Conventions. T is the length of the recording window, ω = 2π/T, and the time t is counted from the opening of the window. Θ is the absolute temperature, q the elementary charge, k Boltzmann's constant and h Planck's constant.

Problem 1. The local capacitance transient

A probe tip on p-type silicon with acceptor density N_A depletes a region that is modelled as a planar patch of radius R, permittivity ε and fixed band bending V. A filling pulse puts holes into traps at depths zᵢ inside this region, and the window opens when the pulse ends. A trap is neutral when empty and carries the charge +q, spread over the area of the patch, when filled. All traps emit holes with the same time constant τ and exchange no other carriers during the window. The detector output is S = G(C + Cₛ), averaged over many pulses, where C is the capacitance of the patch, Cₛ a constant stray capacitance and G a constant gain.

(a) Find S(t) in the depletion approximation, to first order in the trapped charge.

(b) Find the error of this linearisation for one filled trap. Use the assumed model values N_A = 10¹⁷ cm⁻³, V = 1 V, R = 100 nm and z = 50 nm, and the compiled relative permittivity 11.7 of silicon (Ioffe Institute).

Solution.

(a) Let fᵢ be the occupation of trap i. The field vanishes at the depletion edge W, so integrating Poisson's equation twice gives the band bending as a first moment of the space charge:

V = (q/ε)[N_A W²/2 − Σ zᵢfᵢ/(πR²)].

With empty traps the width is W₀ = √(2εV/(qN_A)). At fixed V it follows that

W² = W₀²(1 + u), u = 2 Σ zᵢfᵢ/(πR² N_A W₀²).

The capacitance is C = επR²/W = C₀/√(1 + u), with C₀ = επR²/W₀. To first order in u,

C − C₀ = −C₀u/2 = −ε Σ zᵢfᵢ/(N_A W₀³).

The occupations averaged over the pulses obey d⟨fᵢ⟩/dt = −⟨fᵢ⟩/τ, so all of them decay with the same exponential factor. Hence

S(t) = S₀ + A exp(−t/τ), (1)

with S₀ = G(C₀ + Cₛ) and A = −Gε Σ zᵢ⟨fᵢ(0)⟩/(N_A W₀³).

The gain, the stray capacitance and the number, depths and initial filling of the traps enter through S₀ and A. A way of finding τ that eliminates these two constants therefore needs none of those quantities.

(b) The values give W₀ = 114 nm and u = 0.00246. The linear term u/2 exceeds the full relative change 1 − 1/√(1 + u) by 0.18 %.

Problem 2. Fourier coefficients and the emission time

For integers n ≥ 1 define, with both integrals running from 0 to T,

aₙ = (2/T) ∫ S(t) cos(nωt) dt, bₙ = (2/T) ∫ S(t) sin(nωt) dt.

(a) Evaluate them for the signal (1) with A ≠ 0.

(b) Find τ and A from a₁ and b₁.

(c) What changes if the window opens a time t_d after the end of the pulse? What changes if the integration stops at ηT, with 0 < η < 1?

Solution.

(a) Combine the two integrals into aₙ + ibₙ = (2/T) ∫ S(t) exp(inωt) dt. The constant S₀ contributes zero, because the window holds n whole periods. For the exponential, exp(inωT) = 1 gives

aₙ + ibₙ = A(2/T)[1 − exp(−T/τ)]/(1/τ − inω).

Put x = ωτ, so that T/τ = 2π/x and 2τ/T = x/π. Multiplying numerator and denominator by the complex conjugate of the denominator yields

aₙ = (A/π)[1 − exp(−2π/x)] x/(1 + n²x²), bₙ = nx aₙ. (2)

(b) The amplitude and the factor 1 − exp(−2π/x) are common to both coefficients and cancel in their ratio:

b₁/a₁ = 2πτ/T, that is, τ = (T/2π) b₁/a₁. (3)

Neither A nor S₀ appears. No condition on T/τ was used, so the transient need not have died out when the window closes. With x = b₁/a₁ known, equation (2) returns the amplitude:

A = πa₁(1 + x²)/{x[1 − exp(−2π/x)]}. (4)

(c) Since t is counted from the opening of the window, a delay replaces A by A exp(−t_d/τ). Equation (3) is unchanged, and (4) gives this reduced amplitude.

If the integration stops at ηT with ω unchanged, the constant adds (S₀/π) sin 2πη to a₁ and (S₀/π)(1 − cos 2πη) to b₁. For S₀ ≠ 0 the second term is nonzero throughout 0 < η < 1. The static capacitance thus drops out of both coefficients when the window is complete, and fails to do so when it is cut short.

Problem 3. A sampled transient

The signal (1) is known at the M times tⱼ = jT/M, with j = 0, …, M − 1 and M ≥ 3. The integrals are replaced by the sums

a′ + ib′ = (2/M) Σ S(tⱼ) exp(ijφ), φ = 2π/M.

Find τ from ρ = b′/a′. What error results from inserting ρ directly into (3) for M = 64 and x = 1.4?

Solution.

The M factors exp(ijφ) add up to zero, so S₀ drops out again. With r = exp(−T/(Mτ)) = exp(−φ/x), the remainder is a geometric series:

a′ + ib′ = A(2/M)(1 − r^M)/[1 − r exp(iφ)].

The numerator is real and the denominator is 1 − r cos φ − ir sin φ. Therefore

ρ = r sin φ/(1 − r cos φ) = sin φ/[exp(φ/x) − cos φ].

Solving for the exponential gives exp(φ/x) = cos φ + (sin φ)/ρ, and so

τ = T/{M ln[cos φ + (sin φ)/ρ]}. (5)

The sampled result is also free of A and S₀. Expanding ρ in φ at fixed x gives

ρ = x[1 − (π/M)(x + 1/x) + O(1/M²)],

which returns to (3) as M → ∞. For the stated values ρ = 1.265, so inserting ρ into (3) gives a time that is too short by 9.6 %. Equation (5) recovers x = 1.400.

Problem 4. A test for a single exponential

Each harmonic supplies an estimate τ⁽ⁿ⁾ = bₙ/(nωaₙ). Compare τ⁽¹⁾ and τ⁽²⁾ for the signal (1). Then do so for a signal with two components, of times τ_α < τ_β and amplitudes A_α and A_β of the same sign.

Solution.

For one exponential, (2) gives τ⁽ⁿ⁾ = τ for every n, so the two estimates agree.

The coefficients are linear in the signal. Let pₙ be the contribution of component β to aₙ divided by that of component α. Each component contributes to bₙ its share of aₙ times nω times its own time constant. Hence

τ⁽ⁿ⁾ = (τ_α + pₙτ_β)/(1 + pₙ).

By (2), pₙ is positive and proportional to A_β/A_α. The estimate is a weighted mean of the two times and depends on the ratio of the amplitudes. A common gain and S₀ still cancel.

With x_α = ωτ_α and x_β = ωτ_β, equation (2) also gives

p₂/p₁ = (1 + x_β²)(1 + 4x_α²)/[(1 + 4x_β²)(1 + x_α²)].

The denominator exceeds the numerator by 3(x_β² − x_α²) > 0, so p₂ < p₁. Consequently

τ⁽¹⁾ − τ⁽²⁾ = (τ_β − τ_α)(p₁ − p₂)/[(1 + p₁)(1 + p₂)] > 0. (6)

Agreement of the two estimates is a necessary condition for (1), and two components of the same sign violate it with τ⁽²⁾ < τ⁽¹⁾.

Problem 5. Choice of the window

Let a₁ and b₁ carry independent errors of zero mean and standard deviation s, with s small against |a₁| and |b₁| and independent of T. Find the standard deviation δτ of the result (3), and the window that minimises it at fixed A and τ.

Solution.

By (3), d ln τ = db₁/b₁ − da₁/a₁. Independent errors add in quadrature, so to first order

δτ/τ = s √(1/a₁² + 1/b₁²). (7)

Inserting (2) gives

δτ/τ = (πs/|A|) F(x), F(x) = (1 + x²)^(3/2)/{x²[1 − exp(−2π/x)]}.

The amplitude, which cancels from the value of τ, thus sets its precision. With y = 2π/x = T/τ, the logarithmic derivative of F is

x d(ln F)/dx = (x² − 2)/(x² + 1) + y/[exp(y) − 1].

Both terms increase with x, and their sum is negative for small x and positive for large x. There is therefore a single zero, at which F has its minimum. Numerical solution gives x = 1.37 and F = 2.63. The best window is T = 4.60 τ, and with it δτ/τ = 8.25 s/|A|.

The minimum is broad: in the plot of δτ/τ against T/τ at fixed A, τ and s, halving the best window raises the error only by a factor of 1.40, and doubling it by 1.45. The two lower curves are the contributions s/|a₁| and s/|b₁|, which add in quadrature in (7). They cross at T = 2πτ, so the error of a₁ dominates for shorter windows and that of b₁ for longer ones.

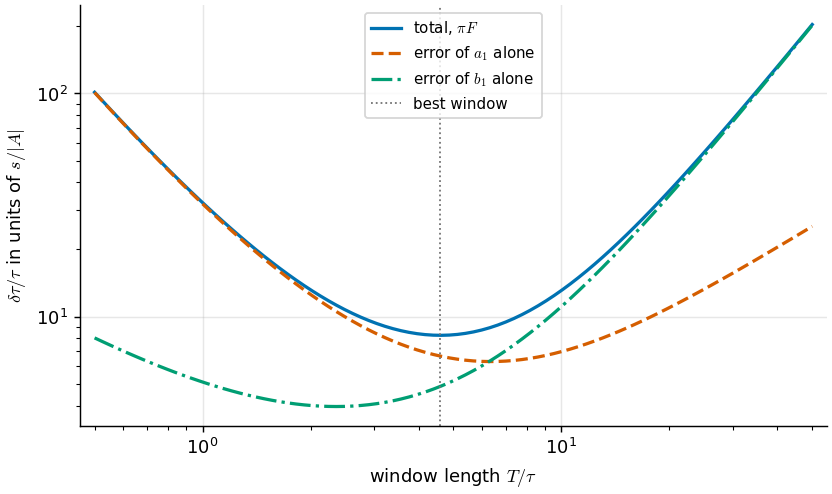

Problem 6. An iron-related level in cooled silicon

An iron-related level in p-type silicon is modelled as a hole trap obeying the premises of Problem 1, at an energy E above the valence band edge and with capture cross-section σ. Both E and σ are taken as independent of temperature, and the degeneracy factor is 1. The valence band is parabolic with an assumed hole mass m = 0.6 mₑ, where mₑ is the free-electron mass, and the thermal velocity is defined as v = √(3kΘ/m).

The following made-up readings are the integral coefficients of Problem 2, in mV, at three tip positions X, Y and Z. Each has the standard deviation s = 0.01 mV.

Record | Position | Θ (K) | T (ms) | a₁ | b₁ | a₂ | b₂
1 | X | 220 | 700 | -6.88 | -9.51 | -2.32 | -6.41
2 | X | 240 | 100 | -7.44 | -10.43 | -2.49 | -6.98
3 | X | 260 | 20 | -8.15 | -10.98 | -2.78 | -7.48
4 | Y | 240 | 100 | -2.68 | -3.75 | -0.90 | -2.51
5 | Z | 240 | 100 | -6.72 | -6.82 | -3.41 | -5.15

(a) Find the emission times and amplitudes. Accept a record as a single exponential if τ⁽²⁾/τ⁽¹⁾ lies within 3 % of unity.

(b) Compare positions X and Y at 240 K.

(c) Find E and σ from records 1 and 3, and check them against record 2.

Solution.

(a) The estimates are τ⁽¹⁾ = (T/2π) b₁/a₁ and τ⁽²⁾ = (T/4π) b₂/a₂. Equations (7) and (4) give the uncertainty and the amplitude of each accepted record.

Record | τ⁽¹⁾ (ms) | τ⁽²⁾ (ms) | τ⁽²⁾/τ⁽¹⁾ | δτ/τ (%) | A (mV)
1 | 154.0 | 153.9 | 0.999 | 0.18 | −46.0
2 | 22.31 | 22.31 | 1.000 | 0.17 | −50.0
3 | 4.288 | 4.282 | 0.999 | 0.15 | −54.0
4 | 22.27 | 22.19 | 0.997 | 0.46 | −18.0
5 | 16.15 | 12.02 | 0.744 | rejected | rejected

Records 1 to 4 pass, and their τ⁽¹⁾ is taken as the emission time. Their windows put F within 1 % of the minimum found in Problem 5. Their amplitudes are negative, as (1) requires for trapped holes and a positive gain.

Record 5 fails with τ⁽²⁾ < τ⁽¹⁾, the sign that (6) gives for two components of the same sign. Its ratio b₁/a₁ cannot be read as the emission time of one level.

(b) The amplitude at X is 2.78 times that at Y. The emission times differ by 0.19 %, less than their combined standard deviation of 0.49 %. The two records are therefore consistent with the same level seen at different signal strengths. The comparison needed neither the gain nor the static capacitance at either position.

(c) Detailed balance between capture and emission in a non-degenerate semiconductor gives

1/τ = σ v N_V exp(−E/(kΘ)), N_V = 2(2πmkΘ/h²)^(3/2),

where N_V is the effective density of states of the valence band. The product vN_V equals γΘ², with

γ = 2√3 (2π)^(3/2) m k²/h³ = 1.95 × 10²¹ cm⁻² s⁻¹ K⁻².

Thus ln(τΘ²) = E/(kΘ) − ln(γσ). Let subscripts on τ and Θ denote the record. Subtracting this relation for record 3 from that for record 1 eliminates γσ:

E = k ln[τ₁Θ₁²/(τ₃Θ₃²)]/(1/Θ₁ − 1/Θ₃) = 0.4001 eV.

With the temperatures taken as free of error, the standard deviation of E is

δE = k √[(δτ₁/τ₁)² + (δτ₃/τ₃)²]/(1/Θ₁ − 1/Θ₃) = 0.29 meV.

Record 1 then gives

σ = exp(E/(kΘ₁))/(γΘ₁²τ₁) = 1.0 × 10⁻¹⁶ cm².

These values predict τ = 22.29 ms at 240 K, which agrees with the 22.31 ms of the second record within 1 %.

The amplitude at X changes by a factor of 1.17 between records 1 and 3, but by (3) this change enters neither E nor σ. For these readings the model level lies 0.400 eV above the valence band edge, a value independent of the assumed mass. Its cross-section is 1.0 × 10⁻¹⁶ cm² for the assumed mass and scales as 1/m.